Dear colleague,

A drift velocity inferred from a transport measurement can be checked against the band alone, before any scattering rate is chosen. The six problems below build that check for an isotropic Kane band and end with numbers for a model of electrons in $\beta$-Ga$_2$O$_3$.

The conventions are these. The energy $E\ge 0$ is counted from the band minimum, $k=|\mathbf k|$ is counted from the same point, and the band is
\begin{equation}
E(1+aE)=\frac{\hbar^2k^2}{2m},\qquad m>0,\quad a>0 .
\label{band}
\end{equation}
Transport is semiclassical: an electron moves with the group velocity $\mathbf v=\hbar^{-1}\nabla_{\mathbf k}E$, and the drift velocity is the mean of $\mathbf v$ over the occupied states. Velocities are those of the electrons.

\section*{Problem 1: from the band to the velocity}

Solve \eqref{band} for $E(k)$ and find the group speed $v(k)$.

\textbf{Solution.} Equation \eqref{band} is quadratic in $E$. The root that vanishes at $k=0$ is
\begin{equation}
E(k)=\frac{\sqrt{1+s^2}-1}{2a},\qquad s=\frac{k}{k_0},\qquad k_0=\frac1\hbar\sqrt{\frac{m}{2a}} .
\label{energy}
\end{equation}
Since $E$ depends on $k$ alone and grows with it, $\mathbf v$ is parallel to $\mathbf k$. Its magnitude is
\begin{equation}
v=\frac1\hbar\frac{dE}{dk}=\frac{1}{2a\hbar k_0}\,\frac{s}{\sqrt{1+s^2}}=\frac{\hbar k}{m\,(1+2aE)} .
\label{speed}
\end{equation}
The last form uses $\sqrt{1+s^2}=1+2aE$ from \eqref{energy}.

\section*{Problem 2: the ceiling}

Show that $v$ rises monotonically with $k$, find its limit, and express $v$ through the energy.

\textbf{Solution.} Inserting $k_0$ into the prefactor of \eqref{speed} gives
\begin{equation}
v=v_\infty\frac{s}{\sqrt{1+s^2}},\qquad v_\infty=\frac{1}{\sqrt{2ma}} .
\label{ceiling}
\end{equation}
The derivative is
\begin{equation}
\frac{dv}{dk}=\frac{\hbar}{m}\,(1+s^2)^{-3/2}>0 ,
\end{equation}
so $v$ rises at every $k$. As $s\to\infty$ the fraction in \eqref{ceiling} tends to 1 from below. Hence $v<v_\infty$ at every finite $k$, and $v\to v_\infty$. Replacing $1+s^2$ by $(1+2aE)^2$ yields
\begin{equation}
v(E)=v_\infty\sqrt{1-\frac{1}{(1+2aE)^2}} .
\label{vE}
\end{equation}

\section*{Problem 3: from one electron to the drift velocity}

Let $f(\mathbf k)\ge0$ be any distribution with a finite, nonzero integral. Show that its drift velocity stays below $v_\infty$.

\textbf{Solution.} Write $\langle\cdot\rangle$ for the average with weight $f$. If the drift velocity $\mathbf v_d=\langle\mathbf v\rangle$ is zero, the claim holds at once. Otherwise let $\mathbf n$ be the unit vector along it. Then
\begin{equation}
|\mathbf v_d|=\langle\mathbf n\cdot\mathbf v\rangle\le\langle|\mathbf v|\rangle<v_\infty .
\label{driftbound}
\end{equation}
The last step is strict because $v_\infty-|\mathbf v|$ is positive at every $\mathbf k$, and so is its average.

The field and the scattering rates determine $f$, but the proof uses nothing about $f$ beyond its sign and its finite, nonzero integral. Within this band and this definition of drift, no choice of field or scattering model can therefore lift $|\mathbf v_d|$ to $v_\infty$. Restricting $\mathbf k$ to a finite zone leaves the bound intact, since the inequality holds state by state.

\section*{Problem 4: what a given drift velocity costs in energy}

Suppose that $\langle E\rangle$ is finite. Find the smallest mean energy compatible with a drift speed $v_d=|\mathbf v_d|$.

\textbf{Solution.} Put $u=1+2aE$ in \eqref{vE} and differentiate:
\begin{equation}
\frac{dv}{dE}=\frac{2a\,v_\infty}{u^2\sqrt{u^2-1}} .
\end{equation}
This slope is positive and falls as $E$ grows, so $v(E)$ is increasing and concave. Jensen's inequality for a concave function, combined with \eqref{driftbound}, gives
\begin{equation}
v_d\le\langle v(E)\rangle\le v(\langle E\rangle) .
\end{equation}
Solving for the mean energy, we obtain
\begin{equation}
\langle E\rangle\ge E_{\min}(v_d)=\frac{1}{2a}\left[\frac{1}{\sqrt{1-v_d^2/v_\infty^2}}-1\right] .
\label{emin}
\end{equation}
The required energy diverges as $v_d\to v_\infty$. A distribution concentrated ever more narrowly around a single $\mathbf k$ approaches equality, so no larger lower bound holds for all distributions.

\section*{Problem 5: can scattering coexist with a drift near the ceiling?}

Consider a streaming model. A constant force accelerates each electron along a line from $k=0$ to $k=K$, where a scattering event returns it at once to $k=0$, and the cycle repeats. Find the drift velocity and its limit for large $K$.

\textbf{Solution.} A constant force makes $\hbar\,dk/dt$ constant, so the electron spends equal times in equal intervals of $k$. With $E_K=E(K)$,
\begin{equation}
v_{\mathrm{st}}=\frac1K\int_0^K v\,dk=\frac{E_K}{\hbar K}=v_\infty\sqrt{\frac{aE_K}{1+aE_K}} .
\label{stream}
\end{equation}
The last form follows from $\hbar K=\sqrt{2mE_K(1+aE_K)}$. If the band is continued to all $k$, then $v_{\mathrm{st}}\to v_\infty$ as $K\to\infty$. The bound of Problem 3 thus cannot be replaced by a smaller number, even when scattering is present.

\section*{Problem 6: numbers for the gallium oxide model}

Model electrons in $\beta$-Ga$_2$O$_3$ by \eqref{band} with an assumed mass $m=0.28\,m_e$, where $m_e$ is the free-electron mass, and an assumed nonparabolicity $a=0.2$ per eV. Find the ceiling, compare it with a parabolic band of the same mass, and judge two hypothetical drift readings, 0.5 and 1.5 $\mu$m/ps. Then bound the time an electron needs to cross a drift region 5 $\mu$m thick.

\textbf{Solution.} Equation \eqref{ceiling} gives
\begin{equation}
v_\infty=\frac{1}{\sqrt{2ma}}=1.25\ \mu\mathrm{m/ps} .
\end{equation}
This number belongs to the model with its two assumed parameters.

The parabolic band has $v_{\mathrm{par}}=\sqrt{2E/m}$, which grows without limit. It reaches $v_\infty$ at $E=1/(4a)=1.25$ eV. The table compares it with the Kane speed \eqref{vE} at the same energy and with the streaming drift \eqref{stream} for $E_K=E$. All speeds are in $\mu$m/ps.

\begin{center}
\begin{tabular}{cccc}
$E$ (eV) & $v(E)$ & $v_{\mathrm{par}}$ & $v_{\mathrm{st}}$\\
\hline
0.1 & 0.344 & 0.354 & 0.175\\
0.5 & 0.693 & 0.793 & 0.378\\
1.25 & 0.934 & 1.25 & 0.560\\
3 & 1.12 & 1.94 & 0.767
\end{tabular}
\end{center}

The first reading, 0.5 $\mu$m/ps, lies below the ceiling. By \eqref{emin} it requires a mean electron energy of at least 0.226 eV. If your estimate of the mean energy is smaller, the reading and that estimate cannot both hold in this model.

The second reading, 1.5 $\mu$m/ps, lies above the ceiling. No adjustment of the scattering rates can reproduce it. To accept it as a drift velocity, you would have to change the band, its parameters or the semiclassical description.

Energy $E$ runs along the horizontal axis of the plot, which shows the Kane speed $v(E)$ and the parabolic speed $v_{\mathrm{par}}$ for fixed $m=0.28\,m_e$ and $a=0.2$ per eV. The Kane curve meets the first reading at 0.226 eV, the smallest mean energy that allows it, and then flattens below $v_\infty$. The parabolic curve crosses the ceiling and goes on to pass the second reading, which the Kane curve never reaches.

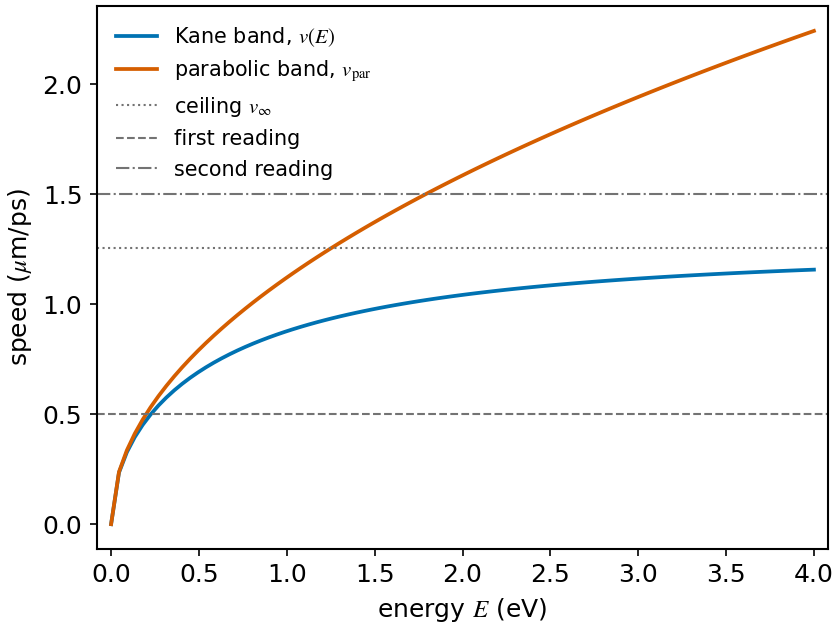

For the crossing time, let scattering change $\mathbf k$ but leave the position unchanged. The distance covered across the layer in a time $t$ is the time integral of one velocity component, and it is smaller than $v_\infty t$. An electron that crosses the thickness $L$ therefore needs
\begin{equation}
t>\frac{L}{v_\infty}=L\sqrt{2ma}=3.99\ \mathrm{ps} .
\end{equation}
This lower bound, like the ceiling itself, contains neither the field nor a scattering rate.